Thinning of a spun resist film: the Emslie–Bonner–Peck law in eight problems

A flat horizontal disc turns at constant angular speed ω and carries a liquid film of thickness h. The aim is to find h as a function of time, starting from the forces on the liquid. Each problem has its solution directly behind it. Where the text says "Predict", stop and commit to an answer before you read on.

Conventions. The distance from the axis is r, the height above the disc is z, and the time is t. Velocities are measured in the frame that turns with the disc: v is the radial velocity, positive outwards, and u is the azimuthal velocity, positive in the sense of rotation.

Premises. The liquid is Newtonian with constant density ρ and constant viscosity η, and nothing evaporates. It sticks to the disc, and the air exerts no shear on its top surface. The film is thin compared with the radial distance over which h changes, so the viscous force kept is the one from shear across the film. Pressure differences along r are set to zero. Accelerations relative to the disc and the Coriolis force are dropped in Problems 1 to 6, and Problem 7 works out their size. The disc runs at full speed from t = 0, and the velocity profile at each moment is the one that belongs to the current thickness.

PROBLEM 1. The velocity profile

Find v(z) at distance r from the axis in a film of local thickness h.

Predict: at which height is the shear stress largest, at the disc or at the top surface?

Solution. Take the liquid that lies above height z, over a unit area of disc. Its mass is ρ(h − z), and the centrifugal force pulls it outwards with ρω²r(h − z). The top surface is free of shear, so the liquid below must hold it back with an equal force:

η ∂v/∂z = ρω²r (h − z).

The stress is therefore largest at the disc, where z = 0 and the whole column hangs on the layer below it. Define the constant

k = ρω²/η.

Integrating from z = 0, where v = 0, gives

v = k r (hz − z²/2).

Check both boundary conditions. At z = 0 the velocity vanishes. At z = h the slope k r (h − z) vanishes. The velocity at the top surface is k r h²/2.

PROBLEM 2. The outward flow

Find q, the volume of liquid that crosses a circle of radius r per unit time and per unit length of its circumference.

Predict: if the film is made twice as thick, does q grow by a factor of 2, 4 or 8?

Solution. Add up the velocity over the thickness:

q = ∫ v dz from 0 to h
  = k r (h·h²/2 − h³/6)
  = k r h³/3.

The factor is 8. One power of h comes from the larger cross-section, and two come from the faster flow.

Dividing by h gives the mean velocity k r h²/3. The top surface, at k r h²/2, moves 3/2 times as fast as the mean.

PROBLEM 3. From flow to thinning

Use conservation of volume to find how h(r, t) changes. Allow h to depend on r for now.

Predict: q grows with r. Does a flat film then thin faster near the rim than near the centre?

Solution. Consider the ring between r and r + dr. Its volume is 2πr h dr. Liquid enters through the inner circle at the rate 2πr q(r) and leaves through the outer one at the rate 2π(r + dr) q(r + dr). Dividing the balance by 2πr dr and letting dr go to zero gives

∂h/∂t = −(1/r) ∂(r q)/∂r.

Insert q = k r h³/3. The product r q is k r²h³/3, and its derivative has two parts, one from r² and one from h³:

∂h/∂t = −(2k/3) h³ − k r h² ∂h/∂r.

For a film that is flat at this moment, ∂h/∂r = 0 and the last term drops out. What remains is

∂h/∂t = −(2k/3) h³,

which does not contain r. The flat film thins at the same rate everywhere. The flow grows in proportion to r, and this growth supplies each ring with just the net loss per area that every other ring has.

A second route confirms the factor 2/3. The liquid inside radius r has volume πr²h and loses 2πr q per unit time. Hence dh/dt = −2q/r = −(2k/3)h³.

PROBLEM 4. Does a flat film stay flat?

Problem 3 shows that a flat film starts to thin evenly. Show that within the model a smooth film which is flat at t = 0 is flat at every later time.

Predict: is it enough to know the film at t = 0, or must something also be prescribed at the rim of the disc?

Solution. Move the slope term to the left:

∂h/∂t + k r h² ∂h/∂r = −(2k/3) h³.

Now follow a point that moves outwards with the speed

dr/dt = k r h².

For an observer at this point, the left side is the total rate of change of h. The equation becomes an ordinary one:

dh/dt = −(2k/3) h³ along the path.

This equation contains neither r nor the thickness at neighbouring points. The value of h on a path depends on its starting value and on the elapsed time.

Next, trace a path backwards from any place on the disc at time t. Since dr/dt is never negative, the backward path never moves outwards. It stays on the disc and arrives at t = 0 somewhere between the centre and the place where it began. So every thickness on the disc at time t descends from an initial thickness on the disc, and the rim needs no condition of its own.

If all initial thicknesses equal h₀, all paths carry the same h at the same time. The film stays flat.

The moving point is not a particle of liquid. Its speed k r h² is three times the mean velocity of Problem 2 and twice the velocity of the top surface. It is a thickness value that travels, and it outruns the liquid.

PROBLEM 5. The thinning law

Solve dh/dt = −(2k/3)h³ with h = h₀ at t = 0.

Predict: which power of h changes at a constant rate, so that its graph against time is a straight line?

Solution. Separate the variables:

−dh/h³ = (2k/3) dt.

The left side is the differential of 1/(2h²). Multiplying by 2 gives

d(1/h²)/dt = 4k/3.

So 1/h² grows along a straight line:

1/h² = 1/h₀² + 4kt/3.

Solve for h and restore k = ρω²/η:

h = h₀ / √(1 + 4ρω²h₀²t/(3η)).

This is the Emslie–Bonner–Peck law.

Test it by differentiation. Write s = 1 + 4kh₀²t/3, so that h = h₀ s^(−1/2). Then

dh/dt = −(1/2) h₀ s^(−3/2) · 4kh₀²/3 = −(2k/3) h₀³ s^(−3/2) = −(2k/3) h³,

as required. At t = 0, s = 1 and h = h₀.

The straight line also answers the reverse question. The time needed to thin from h₀ to a chosen h is

t = (3η/(4ρω²)) (1/h² − 1/h₀²).

PROBLEM 6. How the film forgets its beginning

Find the late-time form of the law, and find how strongly a change in h₀ shows up in h.

Predict: two films start with different thicknesses. Which quantity keeps a constant difference between them while their thicknesses approach each other?

Solution. Define the memory time

τ = 3η/(4ρω²h₀²).

The law then reads

h = h₀/√(1 + t/τ).

At t = τ the thickness has fallen to h₀/√2. When t is much larger than τ, the 1 under the root can be dropped, and h₀ cancels:

h_late = √(3η/(4ρω²t)).

The ratio of the full law to this form is

h/h_late = 1/√(1 + τ/t),

which is below 1 and tends to 1 as t grows. The late form therefore approaches the full law from above.

For the sensitivity, differentiate 1/h² = 1/h₀² + 4kt/3 at fixed t. This gives dh/h³ = dh₀/h₀³, or

(dh/h) / (dh₀/h₀) = (h/h₀)² = 1/(1 + t/τ).

A small relative error in the poured thickness is passed on with the factor (h/h₀)². The absolute error is passed on with the factor (h/h₀)³.

Now the prediction. For two films on equal discs, the added term 4kt/3 is the same, so the difference of their values of 1/h² stays constant. Both values grow without bound, the constant difference matters less and less beside them, and the ratio of the two thicknesses tends to 1.

Predict once more: at a fixed late time, what does doubling ω do to the film, and what does doubling η do? The late form answers: the first halves h_late, and the second raises it by the factor √2.

PROBLEM 7. The size of the dropped terms

Compare the Coriolis force and the acceleration relative to the disc with the centrifugal force. Evaluate them at the top surface of a flat film, using the solution already found.

Predict: does the liquid run ahead of the disc or lag behind it?

Solution. In the turning frame, with D/Dt the rate of change for a particle of liquid, the two equations of motion for the flat film are

radial: ρ(Dv/Dt − u²/r) = ρω²r + 2ρωu + η ∂²v/∂z²,

azimuthal: ρ(Du/Dt + uv/r) = −2ρωv + η ∂²u/∂z².

The comparison is governed by the pure number

E = ρωh²/η, so that kh² = ωE.

Begin with u. To leading order in E, shear balances the Coriolis force:

η ∂²u/∂z² = 2ρωv = 2ρωk r (hz − z²/2).

Integrate once with zero slope at z = h, and once more with u = 0 at z = 0:

u = −(2ρωk r/η) (h³z/3 − hz³/6 + z⁴/24).

At z = h the bracket is 5h⁴/24, so

u = −(5/12) E² ωr.

The sign is negative: the liquid lags behind the disc. The radial Coriolis force 2ρωu, divided by the centrifugal force ρω²r, is −(5/6)E². The term ρu²/r, divided by the same force, is the square of (5/12)E².

Now the acceleration. A particle on the top surface has v = k r h²/2. It moves outwards while h falls, so

Dv/Dt = (kh²/2) v + k r h dh/dt
      = k²r h⁴/4 − (2/3) k²r h⁴
      = −(5/12) k²r h⁴.

Divided by ω²r, this is −(5/12)E².

The leading corrections are thus of order E². Since h falls with time, E is largest at the start. The premises of Problem 1 call for E² much smaller than 1 at h = h₀.

PROBLEM 8. A thick epoxy resist at 1000 rpm

A model liquid stands in for an SU-8 epoxy resist of several Pa s. Its assumed viscosity is 5 Pa s and its assumed density is 1200 kg/m³. It obeys all the premises above, so the results belong to this model. The disc turns at 1000 revolutions per minute. Two flat films are compared, one poured to 500 µm and one to 1000 µm.

(a) Find the memory time of each film.
(b) Find both thicknesses after 1 s, 10 s and 30 s.
(c) Find the time in which the thinner pour reaches 80 µm.
(d) Check the size of the dropped terms.

Predict: the second film starts with twice the thickness of the first. Is its memory time longer or shorter?

Solution.

(a) The angular speed is 2π times the number of revolutions per unit time, which gives ω = 105 rad/s. With τ = 3η/(4ρω²h₀²), the memory times are

500 µm pour: τ = 1.14 s,
1000 µm pour: τ = 0.285 s.

The thicker film has the shorter memory time, by a factor of 4, because τ falls as 1/h₀². Its stronger flow removes the excess sooner.

(b) Insert these times into h = h₀/√(1 + t/τ):

After 1 s: 365 µm from the thinner pour, 471 µm from the thicker.
After 10 s: 160 µm from the thinner pour, 166 µm from the thicker.
After 30 s: 95.7 µm from the thinner pour, 97.0 µm from the thicker.

A factor of 2 at the start has shrunk to a difference of 1.4 percent at the last of these times. The late form, which contains no h₀, gives 97.5 µm there. It lies above both values, as Problem 6 requires.

The plot below shows the thickness of both pours and the late form against time, on logarithmic axes, for 1000 revolutions per minute, a viscosity of 5 Pa s and a density of 1200 kg/m³. The late form is a straight line, and both films approach it from below. The thicker pour, with its shorter memory time, bends towards the line first.

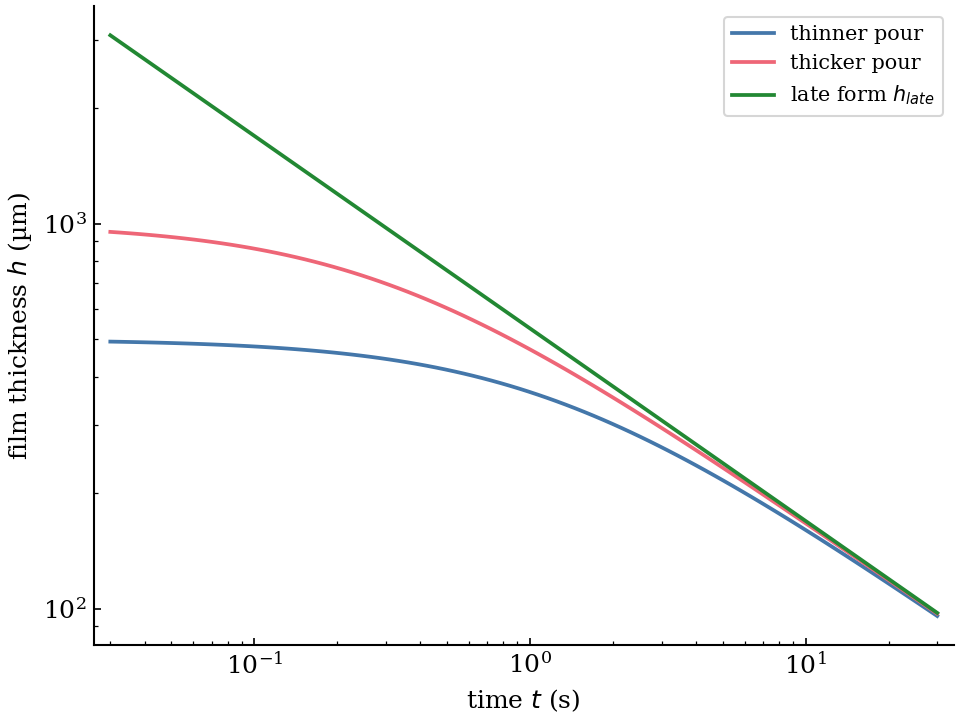

For small errors in the thinner pour, the factor (h/h₀)² at 30 s is 0.0366. A pour that is 1 percent too thick leaves a film that is 0.0366 percent too thick.

(c) Predict first: is the answer longer or shorter than 30 s? The film is still thicker than 80 µm at that time, so it must spin longer. The reverse formula of Problem 5 gives

t = (3η/(4ρω²)) (1/h² − 1/h₀²) = 43.4 s.

(d) The thicker pour has the larger E. At its start, E = ρωh₀²/η = 0.0251. The largest of the ratios in Problem 7 is then (5/6)E² = 5.3 × 10⁻⁴, which is below one thousandth. It falls further as the film thins, in proportion to h⁴.

For this model resist the chain closes: the centrifugal pull sets the profile, the profile sets the flow, the flow thins the flat film evenly, and the thickness after 30 s is governed by η, ρ, ω and t, with a small remainder from the pour.